Distortion field around a terminated line

An extra pair of lines that ends inside a lamellar pattern pushes the neighbouring lines apart. This page derives how far each line moves and how the disturbed region widens with distance, first for small strains linear in the displacement, then with line tilt included.

1. Conventions

The undisturbed lines run along y and are stacked along x. One pair is one polystyrene (PS) line plus one poly(methyl methacrylate) (PMMA) line, and its width is the period L₀. The displacement u(x,y) points along x and belongs to the line that now passes through (x,y). The pattern is described by

Φ(x,y) = x − u(x,y),

with the centres of the PMMA lines at Φ = nL₀, n an integer.

The extra pair lies on y > 0 and ends at the origin. Below the origin a PMMA line is centred on x = 0. Above it, this line forks around the terminated PS line, so each row y > 0 contains one more PS line and one more PMMA line than a row y < 0.

Subscript-free derivatives are written ∂x and ∂y, and ∂y² is the second derivative. The function sgn(x) is +1 for x > 0 and −1 for x < 0.

2. Premises

(a) The pattern is the same through the film thickness, and the region considered is unbounded in the plane.
(b) The guide fixes the line direction far away but exerts no position-dependent force in this region.
(c) The energy comes from changes of the period, with modulus B (energy per volume), and from bending of the lines, with modulus K (energy per length).
(d) The field has the mirror symmetry of the inserted pair: u(−x,y) = −u(x,y).
(e) The slope ∂y u is small outside the core at the line end.
(f) Far from the end the tilt dies out: ∫(∂y u)² dy → 0 as |x| → ∞, and the derivatives of u vanish as |y| → ∞.

3. Strain and energy

Neighbouring PMMA lines differ by L₀ in Φ, so the local period is L = L₀/|∇Φ|. Here

|∇Φ|² = (1 − ∂x u)² + (∂y u)².

Let the slope ∂y u be of order η and ∂x u of order η². Expanding the inverse square root gives the strain

ε = L/L₀ − 1 = ∂x u − ½(∂y u)² + terms of order η⁴.

A line obeys x = nL₀ + u(x,y), so its curvature is ∂y²u to leading order. The energy per unit film thickness is therefore

F = ½ ∫∫ [B ε² + K (∂y²u)²] dx dy.

The two moduli define one length, λ = √(K/B).

Linear elasticity adds the premise that the tilt term ½(∂y u)² is small compared with ∂x u. Then ε = ∂x u. Sections 4 to 6 use this premise; section 7 tests it, and section 8 removes it.

4. The condition set by the extra pair

Far up, at y → +∞, the lines on the right have moved by +L₀/2 and those on the left by −L₀/2. This opens a gap of L₀, which the extra pair fills. Far down, at y → −∞, u = 0.

On the half-line x = 0, y > 0, u jumps by L₀ from left to right. Φ then jumps by one whole period, which leaves the pattern continuous. Mirror symmetry divides the jump equally. On y < 0, u is continuous and odd in x, hence zero. The right half-plane thus has the boundary values

u(0⁺,y) = L₀/2 for y > 0,
u(0⁺,y) = 0 for y < 0.

A sharp step would have infinite energy. Let the core have half-width a, and replace the step by a smooth function g(y) that equals 0 for y < −a and L₀/2 for y > a, and stays between these values inside the core. The limit a → 0 is taken at the end, at fixed x > 0.

5. Minimising the energy

By symmetry it suffices to minimise the energy F₊ of the half-plane x > 0. Completing the square gives

F₊ = ½B ∫∫ (∂x u − λ ∂y²u)² dx dy + λB ∫∫ ∂x u ∂y²u dx dy.

The integrand of the second term is a sum of total derivatives:

∂x u ∂y²u = ∂y(∂x u ∂y u) − ½ ∂x[(∂y u)²].

The first part integrates to zero because the derivatives vanish as |y| → ∞. The second part vanishes at x → ∞ by premise (f) and leaves the value at x = 0:

λB ∫∫ ∂x u ∂y²u dx dy = ½λB ∫ (dg/dy)² dy.

For a given g this is a constant. The remaining term is a square and cannot be negative. Its smallest value, zero, is reached when

∂x u = λ ∂y²u for x > 0.

This is a diffusion equation in which x takes the part of time and λ that of the diffusion coefficient. Applying it twice gives ∂x²u = λ² ∂y⁴u, the equilibrium equation that follows from varying F.

6. Solving for the displacement

The bounded solution with boundary values g is

u(x,y) = ∫ g(y′) exp[−(y − y′)²/(4λx)] / √(4πλx) dy′.

Replacing g by the sharp step changes the integrand only for |y′| < a. The resulting change in u is at most (L₀/2)·2a/√(4πλx), which tends to zero with a. Hence

u(x,y) = (L₀/2) ∫₀^∞ exp[−(y − y′)²/(4λx)] / √(4πλx) dy′.

Set t = (y′ − y)/(2√(λx)) and s = y/(2√(λx)). The lower limit becomes −s, so

u = (L₀/2)(1/√π) ∫₋ₛ^∞ exp(−t²) dt = (L₀/4)[1 + erf(s)].

The odd continuation to x < 0 gives the linear result:

u(x,y) = (L₀/4) sgn(x) [1 + erf( y / (2√(λ|x|)) )].

It tends to ±L₀/2 far up and to 0 far down, as required. On the row y = 0 the displacement has magnitude L₀/4 at every x ≠ 0.

From here on s = y/(2√(λ|x|)) on both sides. The field depends on position through s and the sign of x. Take the disturbed region as −1 < s < 1. Its extent along y is

W = 4√(λ|x|).

Across it, the linear displacement rises from 7.9 % to 92 % of its final value. Four times the distance from the line end doubles W. The curves of constant s are parabolas, |x| = y²/(4λs²).

7. Testing the linear premise

For x > 0 the linear field has the derivatives

∂y u = L₀ exp(−s²) / (4√(πλx)),
∂x u = −L₀ s exp(−s²) / (4√π x).

The dropped term ½(∂y u)² is largest at s = 0, where it equals L₀²/(32πλx). The retained term |∂x u| is largest at s² = ½, where it equals L₀/(4x√(2πe)), with e the base of natural logarithms. The ratio of the two peaks is

ρ = β √(e/(2π)), with β = L₀/(4λ).

The distance x has cancelled. Moving away from the line end does not make the linear premise better; the premise requires a small β.

8. The field with line tilt included

Now keep ε = ∂x u − ½(∂y u)². The square is completed as before:

F₊ = ½B ∫∫ (ε − λ ∂y²u)² dx dy + λB ∫∫ ε ∂y²u dx dy.

The second integrand is again a sum of total derivatives:

ε ∂y²u = ∂y[∂x u ∂y u − (∂y u)³/6] − ½ ∂x[(∂y u)²].

It contributes the same constant, ½λB ∫(dg/dy)² dy. The minimum therefore obeys

∂x u = λ ∂y²u + ½(∂y u)² for x > 0.

Substitute w = exp[u/(2λ)]. Its derivatives are

∂x w = w ∂x u/(2λ),
λ ∂y²w = (w/(2λ)) [λ ∂y²u + ½(∂y u)²].

The two right-hand sides are equal, so ∂x w = λ ∂y²w. The boundary values of w are 1 for y < 0 and exp(β) for y > 0. The solution of section 6, applied to the step in w, gives

w = 1 + ½[exp(β) − 1][1 + erf(s)].

Taking the logarithm and continuing to x < 0 by mirror symmetry yields

u(x,y) = 2λ sgn(x) ln{ 1 + ½[exp(β) − 1][1 + erf( y/(2√(λ|x|)) )] }.

Three consequences follow.

- For β → 0 the logarithm tends to ½β[1 + erf(s)]. Since 2λβ = L₀/2, the linear result returns.
- The position again enters through s and the sign of x, so the disturbed region still widens as √(λ|x|).
- Let p = ½[1 + erf(s)], which lies between 0 and 1. The logarithm is concave, so ln[1 − p + p exp(β)] ≥ pβ. Tilt therefore makes the displacement at least as large in magnitude as the linear formula gives.

The slope for x > 0 follows by differentiation:

∂y u = √(λ/(πx)) [exp(β) − 1] exp(−s²)/w.

At fixed s it falls as 1/√x, so the small-slope premise (e) does improve with distance, unlike the linear premise.

9. Illustration: one terminated pair in PS-b-PMMA

Take a model PS-b-PMMA line pattern with period L₀ = 28 nm and an assumed elastic length λ = 4 nm. The displacements below are those of the model. Consider lines at x = 280 nm to the right of the line end.

Step 1. Strength of the tilt term:
β = L₀/(4λ) = 1.75, and ρ = β√(e/(2π)) = 1.15.
Since ρ exceeds 1, the linear premise is not met, and the field of section 8 is the one to use. The linear values are listed for comparison.

Step 2. Extent of the disturbed region:
W = 4√(λx) = 134 nm.

Step 3. Displacement at the two edges and in the middle of this region:

s = −1, y = −66.9 nm: linear 1.10 nm, with tilt 2.54 nm
s = 0, y = 0: linear 7 nm, with tilt 9.74 nm
s = +1, y = 66.9 nm: linear 12.9 nm, with tilt 13.5 nm

Step 4. Check of the small-slope premise:
the largest slope ∂y u at this distance is 0.117, and its square is 0.014. The terms dropped from the strain are of relative order η², which is this square.

Level with the line end, the model line is thus displaced by 9.74 nm, on its way from zero displacement far below to L₀/2 = 14 nm far above.

The displacement with tilt rises above the linear one across the disturbed region, and the gap between them is wider at the lower edge, s = −1, than at the upper edge, s = +1. Both are plotted against y at fixed x = 280 nm, for L₀ = 28 nm and λ = 4 nm.

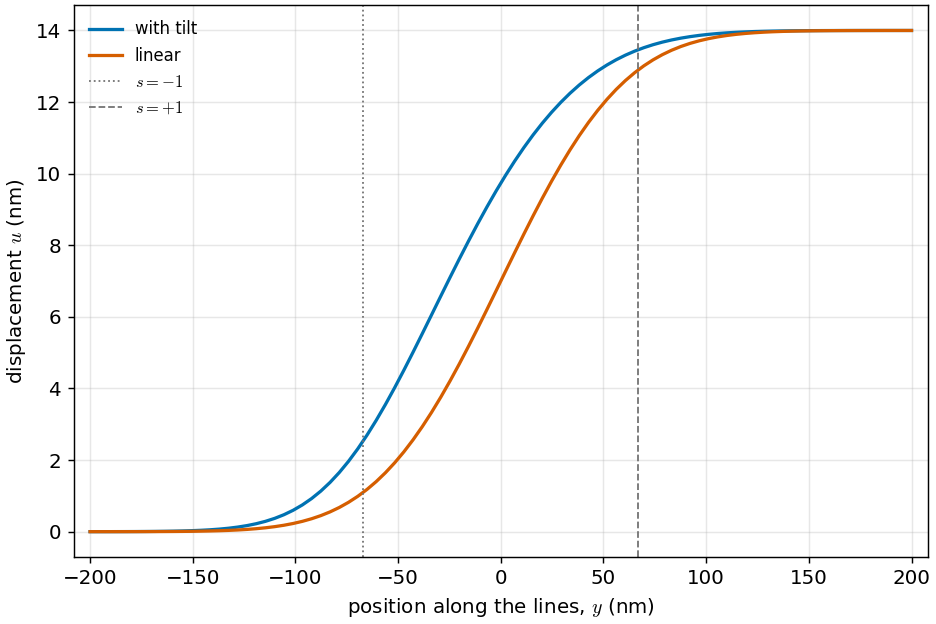

